# Appendix. The Krivoglaz–Clapp–Moss relation, its spherical correction and the inversion of diffuse scattering

A binary alloy occupies a rigid Bravais lattice of $N$ sites with periodic boundaries, in the limit $N\to\infty$. The occupation $c_i$ is 1 for an A atom and 0 for a B atom. The energy is a sum of pair terms $V^{AA}_{ij}$, $V^{BB}_{ij}$, $V^{AB}_{ij}$, which are symmetric in $i$ and $j$, depend on the separation $\mathbf R$ of the sites, have finite range and do not depend on temperature. The alloy is in a homogeneous equilibrium state at temperature $T$, and a chemical potential fixes $\langle c_i\rangle=c$ with $0<c<1$. We write

$$\beta=\frac{1}{k_BT},\qquad b=\frac{c(1-c)}{k_BT}.$$

Angle brackets denote thermal averages and an overbar denotes the average over the Brillouin zone. Lattice Fourier transforms follow the convention

$$G(\mathbf k)=\sum_{\mathbf R}G_{\mathbf R}\,e^{-i\mathbf k\cdot\mathbf R},\qquad G_{\mathbf R}=\overline{G(\mathbf k)\,e^{i\mathbf k\cdot\mathbf R}}.$$

## Problem 1. Interaction, correlation and intensity

*Reduce the energy to one pair interaction. Relate the occupation correlations to the diffuse intensity and to the linear response, and find their sum rule.*

**Solution.** The energy of one pair is

$$V^{AA}c_ic_j+V^{BB}(1-c_i)(1-c_j)+V^{AB}\,[c_i(1-c_j)+c_j(1-c_i)]=Wc_ic_j+(V^{AB}-V^{BB})(c_i+c_j)+V^{BB},$$

with $W=V^{AA}+V^{BB}-2V^{AB}$. All sites are equivalent, so the linear terms shift the chemical potential. Up to that shift and a constant,

$$H=\frac12\sum_{i,j}W_{ij}c_ic_j,\qquad W_{ii}=0. \tag{1}$$

A positive $W_{ij}$ favours unlike pairs. The transform $W(\mathbf k)$ is real, and $W_{ii}=0$ gives $\overline W=0$. We take $W$ not identically zero, so its minimum $W_{\min}=W(\mathbf k_{\min})$ is negative.

The Warren–Cowley parameters are defined by

$$\alpha_{ij}=\frac{\langle c_ic_j\rangle-c^2}{c(1-c)}.$$

Since $c_i^2=c_i$, the on-site parameter obeys the sum rule

$$\alpha_0=\overline{\alpha(\mathbf k)}=1. \tag{2}$$

In kinematic scattering the amplitude is $\sum_i[f_B+(f_A-f_B)c_i]\,e^{-i\mathbf k\cdot\mathbf R_i}$, where $f_A$ and $f_B$ are the atomic scattering factors. Its mean gives the Bragg peaks. Its variance is the diffuse intensity, $Nc(1-c)|f_A-f_B|^2\alpha(\mathbf k)$. After division by $|f_A-f_B|^2$, a reading in arbitrary units is therefore $I(\mathbf k)=S\alpha(\mathbf k)$ with an unknown constant $S$.

Now add $-\sum_ih_ic_i$ to $H$, the uniform part of $h_i$ being the chemical potential. Differentiating the grand-canonical average gives $\partial\langle c_i\rangle/\partial h_j=\beta(\langle c_ic_j\rangle-c^2)=b\,\alpha_{ij}$. With $m_i=\langle c_i\rangle$, the response to a small field wave is

$$\delta m(\mathbf k)=b\,\alpha(\mathbf k)\,\delta h(\mathbf k). \tag{3}$$

## Problem 2. The Krivoglaz–Clapp–Moss relation

*Find $\alpha(\mathbf k)$ from the mean-field response, locate its divergence and test the sum rule.*

**Solution.** A trial distribution of independent sites with means $m_i$ has the free energy

$$F=\frac12\sum_{i,j}W_{ij}m_im_j-\sum_ih_im_i+k_BT\sum_i\left[m_i\ln m_i+(1-m_i)\ln(1-m_i)\right]. \tag{4}$$

It is stationary when $h_i=\sum_jW_{ij}m_j+k_BT\ln[m_i/(1-m_i)]$. The derivative of the last term at $m_i=c$ is $1/b$, so linearisation gives

$$\delta m_i=b\Big(\delta h_i-\sum_jW_{ij}\,\delta m_j\Big). \tag{5}$$

After Fourier transformation, $\delta m=b\,\delta h/(1+bW)$. Identifying this response with Eq. (3) yields the Krivoglaz–Clapp–Moss (KCM) relation

$$\alpha(\mathbf k)=\frac{1}{1+c(1-c)W(\mathbf k)/k_BT}. \tag{6}$$

The Hessian of $F$ has the eigenvalues $1/b+W(\mathbf k)$. On cooling, the lowest one vanishes and $\alpha(\mathbf k_{\min})$ diverges at

$$k_BT_0=-c(1-c)\,W_{\min}. \tag{7}$$

Thus $T_0$ is the limit of local stability of the homogeneous mean-field state.

For $T>T_0$ the denominator of Eq. (6) is positive. The reciprocal is a strictly convex function of a positive argument, so Jensen's inequality gives

$$\overline{(1+bW)^{-1}}>\frac{1}{1+b\overline W}=1.$$

The KCM relation therefore violates Eq. (2) at every finite $T>T_0$. By the geometric series and Parseval's theorem, the excess is $b^2\sum_{\mathbf R}W_{\mathbf R}^2+O(b^3)$.

## Problem 3. The reaction field and the spherical constraint

*Remove from the field on a site the part that the site induces itself. Show that this restores the sum rule.*

**Solution.** Because $c_i$ takes two values, the conditional mean of $c_j-c$ at given $c_i$ is linear in $c_i-c$. The definition of $\alpha_{ij}$ fixes the slope:

$$\langle c_j-c\mid c_i\rangle=\alpha_{ij}\,(c_i-c).$$

Onsager's closure is the premise that the part $\alpha_{ij}\,\delta m_i$ of $\delta m_j$, which follows site $i$, does not act back on that site. Equation (5) is then replaced by

$$\delta m_i=b\Big[\delta h_i-\sum_jW_{ij}\,(\delta m_j-\alpha_{ij}\,\delta m_i)\Big].$$

The new term is local, so it adds a constant to the denominator. With Eq. (3),

$$\alpha(\mathbf k)=\frac{1}{\Lambda(T)+c(1-c)W(\mathbf k)/k_BT}, \tag{8}$$

where the Onsager–Brout constant is

$$\Lambda=1-b\sum_{\mathbf R}W_{\mathbf R}\,\alpha_{\mathbf R}. \tag{9}$$

We seek solutions with $\alpha(\mathbf k)>0$, for which $\Lambda=\overline{1/\alpha}$ is positive. Averaging $(\Lambda+bW)\alpha=1$ over the zone gives $\Lambda\alpha_0+b\sum_{\mathbf R}W_{\mathbf R}\alpha_{\mathbf R}=1$. Hence Eq. (9) is equivalent to $\Lambda\alpha_0=\Lambda$, that is, to

$$\overline{(\Lambda+bW)^{-1}}=1. \tag{10}$$

The same equations follow from the mean spherical model. It replaces $c_i-c$ by real variables $\phi_i$ with the Gaussian weight

$$\exp\Big[-\frac\beta2\sum_{i,j}W_{ij}\phi_i\phi_j-\frac{\Lambda}{2c(1-c)}\sum_i\phi_i^2\Big].$$

Each normalised Fourier mode has the variance $c(1-c)/(\Lambda+bW)$, which is Eq. (8). Choosing the multiplier $\Lambda$ so that $\langle\phi_i^2\rangle=c(1-c)$ gives Eq. (10).

## Problem 4. The temperature dependence of $\Lambda$

*Solve Eq. (10) parametrically and find where the corrected $\alpha(\mathbf k)$ diverges.*

**Solution.** Put $\lambda=\Lambda/b$. Positivity of $\alpha$ requires $\lambda>-W_{\min}$, and Eq. (10) becomes

$$b=\overline{(\lambda+W)^{-1}},\qquad \Lambda=\lambda b. \tag{11}$$

The average decreases strictly with $\lambda$ and tends to zero as $\lambda\to\infty$. There is consequently one solution for each temperature above

$$k_BT_s=\frac{c(1-c)}{\overline{(W-W_{\min})^{-1}}}, \tag{12}$$

and $\alpha(\mathbf k_{\min})$ diverges as $T$ falls to $T_s$. In three dimensions, isolated quadratic minima give an integrable singularity, so that $T_s>0$. If the average in Eq. (12) diverges, $T_s=0$.

Jensen's inequality gives $\overline{(W-W_{\min})^{-1}}>-1/W_{\min}$, and therefore $T_s<T_0$. Applied to Eq. (10), it gives $\Lambda>1$. Expanding Eq. (10) at high temperature yields

$$\Lambda=1+b^2\sum_{\mathbf R}W_{\mathbf R}^2+O(b^3).$$

Equations (6) and (8) thus agree to first order in $b$.

## Problem 5. Inversion

*Given a positive $I(\mathbf k)=S\alpha(\mathbf k)$ over the zone, find $W_{\mathbf R}$ from Eq. (8) and from Eq. (6).*

**Solution.** The sum rule fixes the scale, $S=\overline I$, so Eq. (8) reads $\overline I/I(\mathbf k)=\Lambda+bW(\mathbf k)$. The interaction has no on-site term. The zone average therefore isolates $\Lambda$, and the other Fourier coefficients give the interactions:

$$\Lambda=\overline I\;\,\overline{I^{-1}},\qquad W_{\mathbf R}=\frac{\overline I}{b}\;\overline{I^{-1}e^{i\mathbf k\cdot\mathbf R}}\quad(\mathbf R\neq0). \tag{13}$$

A fit to Eq. (6) with a free scale requires $S/I=1+bW$. Its zone average gives $S=1/\overline{I^{-1}}$, which is smaller than $\overline I$ by the factor $\Lambda$. Hence

$$W^{\rm KCM}_{\mathbf R}=\frac{W_{\mathbf R}}{\Lambda},\qquad T_0^{\rm KCM}=\frac{T_0}{\Lambda}, \tag{14}$$

where $\Lambda$ belongs to the temperature of the data and $T_0$ is computed from the interactions of Eq. (13). The two inversions reproduce the same intensity shape and give the same interaction ratios. They differ in the energy scale.

## Problem 6. A solvable test

*For a chain of unit spacing with $c=1/2$ and nearest-neighbour interaction $w$, compare both approximations with the solution of Eq. (1).*

**Solution.** Put $c_i=(1+\sigma_i)/2$ and $u=\beta w/2$. The chemical potential $h=w$ cancels the terms linear in $\sigma_i$ and leaves $(w/4)\sum_i\sigma_i\sigma_{i+1}$. In the infinite chain the bond products $\sigma_i\sigma_{i+1}$ are independent, with mean $t=-\tanh(u/2)$. Then $\alpha_n=t^{|n|}$, and summing two geometric series gives

$$\alpha(k)=\frac{1-t^2}{1-2t\cos k+t^2}=\frac{1}{\cosh u+\sinh u\,\cos k}. \tag{15}$$

Here $bW(k)=u\cos k$. Equation (6) diverges at $|u|=1$, although Eq. (15) is finite at every $T>0$. Equation (10) reads $(\Lambda^2-u^2)^{-1/2}=1$, so $\Lambda=\sqrt{1+u^2}$. This exceeds $|u|$, and the spherical correction removes the false divergence.

Inverting Eq. (15) by Eqs. (13) and (14) returns

$$\frac{w^{\rm sph}}{w}=\frac{\sinh u}{u}=1+\frac{u^2}{6}+\dots,\qquad \frac{w^{\rm KCM}}{w}=\frac{\tanh u}{u}=1-\frac{u^2}{3}+\dots$$

For this chain the correction halves the leading error and reverses its sign. Equation (8) thus remains an approximation even though it satisfies the sum rule.

How far does each inversion miss the true interaction as the chain cools? The plot of $w^{\rm sph}/w$ and $w^{\rm KCM}/w$ against $u$ at $c=1/2$ shows that the spherical inversion overestimates $w$ and the KCM fit underestimates it, by 18 % and 24 % respectively at $u=1$. At $u=2$ the errors are 81 % and 52 %, so for this chain the correction is the more accurate only at sufficiently high temperature.

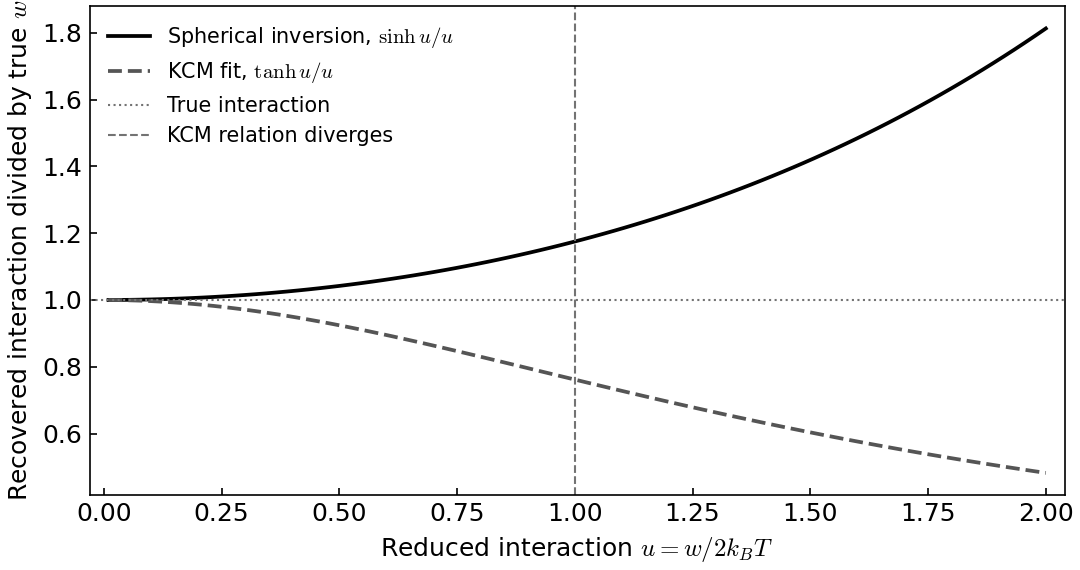

## Problem 7. The face-centred cubic lattice

*Take first- and second-neighbour interactions $W_1>0$ and $W_2=-\rho W_1$, with $\rho>0$, on an fcc lattice of cube edge $a$. Find the minima of $W(\mathbf k)$ and the structure they generate at $c=1/4$. Reduce Eq. (11) to a double integral.*

**Solution.** The sites are $\mathbf R=(a/2)(n_1,n_2,n_3)$ with integers of even sum. Write $\mathbf k=(2/a)(x,y,z)$ and $C_x=\cos x$, and likewise for $y$ and $z$. Summation over the 12 first and 6 second neighbours gives $W(\mathbf k)=W_1s_1+W_2s_2$, with

$$s_1=4(C_xC_y+C_yC_z+C_zC_x),\qquad s_2=4(C_x^2+C_y^2+C_z^2)-6.$$

The function $s_1$ is linear in each cosine, so it attains its extremes where all three are $\pm1$. It equals 12 for equal signs and $-4$ for mixed signs. At these same points $s_2$ reaches its maximum, 6. Hence

$$W_{\min}=-4W_1+6W_2,$$

attained at the three X points $(2\pi/a)(1,0,0)$, $(2\pi/a)(0,1,0)$ and $(2\pi/a)(0,0,1)$. Since $6-s_2=4(\sin^2x+\sin^2y+\sin^2z)$, these minima are isolated and quadratic, and $T_s>0$.

The sum of the three X waves, $\psi=(-1)^{n_1}+(-1)^{n_2}+(-1)^{n_3}$, is 3 at cube corners and $-1$ at face centres. The pattern $m=1/4+\eta\psi$ therefore becomes the $L1_2$ structure of composition AB$_3$ at $\eta=1/4$. The site averages of $\psi$, $\psi^2$ and $\psi^3$ are 0, 3 and 6, so Eq. (4) changes by

$$\frac{\Delta F}{N}=8k_B(T-T_0)\,\eta^2-\frac{128}{9}k_BT\,\eta^3+O(\eta^4).$$

At $T_0$ this is negative for small $\eta>0$, and by continuity an ordered state still has the lower free energy slightly above $T_0$. The mean-field ordering temperature therefore lies above the stability limit.

For the zone average, define $\delta=(\lambda+W_{\min})/W_1$ and

$$D=\frac{\lambda+W(\mathbf k)}{W_1}=\delta+(s_1+4)+\rho\,(6-s_2)=D_0+D_1C_z-4\rho\,C_z^2,$$

$$D_0=\delta+4+4C_xC_y+4\rho\,(3-C_x^2-C_y^2),\qquad D_1=4(C_x+C_y).$$

By periodicity and evenness, the zone average of $1/D$ equals its average over $0\le x,y,z\le\pi$. For $\delta>0$, $D$ is a concave parabola in $C_z$ that is positive on $[-1,1]$. Its roots

$$\nu_\pm=\frac{D_1\pm\Delta}{8\rho},\qquad \Delta=\sqrt{D_1^2+16\rho D_0},$$

thus satisfy $\nu_+>1$ and $\nu_-<-1$. Partial fractions and the integral $\int_0^\pi dz/(\nu\pm\cos z)=\pi/\sqrt{\nu^2-1}$, valid for $\nu>1$, give

$$g(\delta)\equiv\overline{D^{-1}}=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi\frac{dx\,dy}{\Delta}\left[\frac1{\sqrt{\nu_+^2-1}}+\frac1{\sqrt{\nu_-^2-1}}\right]. \tag{16}$$

Equations (8) and (11) become

$$k_BT=\frac{c(1-c)W_1}{g},\qquad \Lambda=(\delta+4+6\rho)\,g,\qquad \alpha(\mathbf k)=\frac1{gD}. \tag{17}$$

At an X point $\alpha=1/(g\delta)$, and the limit $\delta\to0$ gives $T_s$.

## Problem 8. Pair interactions from Cu₃Au diffuse scattering

*Model disordered Cu₃Au, with A = Au and $c=1/4$, as a rigid fcc lattice with interactions assumed to end at the second shell. Use the compiled lattice constant of the $L1_2$ phase, $a$ = 3.75 Å (Nepal 2019). The following made-up readings, in arbitrary units and with the scattering factors divided out, refer to $T$ = 800 K. Find $W_1$, $W_2$ and $\Lambda$, compare with the KCM fit, and follow the model to other temperatures.*

| Point | $\mathbf k$ in units of $2\pi/a$ | Length of $\mathbf k$ (Å⁻¹) | Reading |
|---|---|---|---|
| 1 (X) | $(1,0,0)$ | 1.68 | $I_1$ = 1000 |
| 2 | $(1,\tfrac12,0)$ | 1.87 | $I_2$ = 500 |
| 3 | $(\tfrac12,\tfrac12,\tfrac12)$ | 1.45 | $I_3$ = 100 |

**Solution.** With two shells, Eq. (8) has the form

$$\frac1I=p+qs_1+rs_2,\qquad (p,q,r)=\frac{(\Lambda,\;bW_1,\;bW_2)}{\overline I}.$$

At the three points, $(s_1,s_2)$ equals $(-4,6)$, $(-4,2)$ and $(0,-6)$. The three linear equations give

$$r=\frac14\Big(\frac1{I_1}-\frac1{I_2}\Big),\qquad p=\frac1{I_3}+6r,\qquad q=\frac14\Big(p+2r-\frac1{I_2}\Big).$$

The values are $p$ = 0.00850, $q$ = 0.00150 and $r$ = −2.50 × 10⁻⁴. Since $q>0$ and $r<0$, Problem 7 applies, with $\rho=-r/q$ = 0.167. The intensity peaks at the X points, whose waves build the $L1_2$ structure.

The fitted function is $1/I=qD$ with $\delta=1/(qI_1)$ = 0.667. Numerical integration of Eq. (16) gives $g$ = 0.277. The sum rule then sets the scale $\overline I=g/q$ = 185, and $\Lambda=p\overline I$ = 1.57. The interactions follow from $W_1=g/b$ and $W_2=-\rho W_1$, and the KCM values from Eq. (14).

| Quantity | Spherical inversion | KCM fit |
|---|---|---|
| $W_1$ (meV), at distance 2.65 Å | 102 | 64.9 |
| $W_2$ (meV), at distance 3.75 Å | −17.0 | −10.8 |
| $\alpha$ at X | 5.41 | 8.50 |
| $\alpha_0$ | 1 | 1.57 |
| Stability limit from Eq. (7) (K) | 1110 | 706 |

The KCM fit makes both interactions smaller in magnitude by 36 % and overshoots the sum rule by the factor $\Lambda$. The interactions of the spherical inversion have $T_0>T$. Inserted into Eq. (6), they would give a negative intensity at X, so they have to be used with Eq. (8).

Inserting the weights $\cos x\cos y$ and $\cos2x$ into Eq. (16) and dividing by $g$ gives the Warren–Cowley parameters of the two shells, $\alpha_1$ = −0.158 and $\alpha_2$ = 0.171. Unlike first neighbours and like second neighbours are thus more frequent than in a random alloy. Equation (9) provides a check: $1-b(12W_1\alpha_1+6W_2\alpha_2)$ = 1.57, equal to the value of $\Lambda$ found from the scale.

At fixed $W_1$ and $W_2$, Eq. (17) gives the temperature dependence.

| $\delta$ | $T$ (K) | $\Lambda$ | $\alpha$ at X |
|---|---|---|---|
| 2 | 1211 | 1.28 | 2.73 |
| 0.667 | 800 | 1.57 | 5.41 |
| 1/4 | 632 | 1.84 | 11.4 |
| 0 | 441 | 2.52 | diverges |

Along these rows $\Lambda$ grows on cooling and reaches $T_0/T_s$ at the divergence. The same three readings therefore extrapolate to a divergence at 706 K under the KCM relation and at the lower temperature $T_s$ = 441 K under the spherical correction. Within Onsager's closure, the two-shell model of the made-up readings has the pair interactions $W_1$ = 102 meV and $W_2$ = −17.0 meV.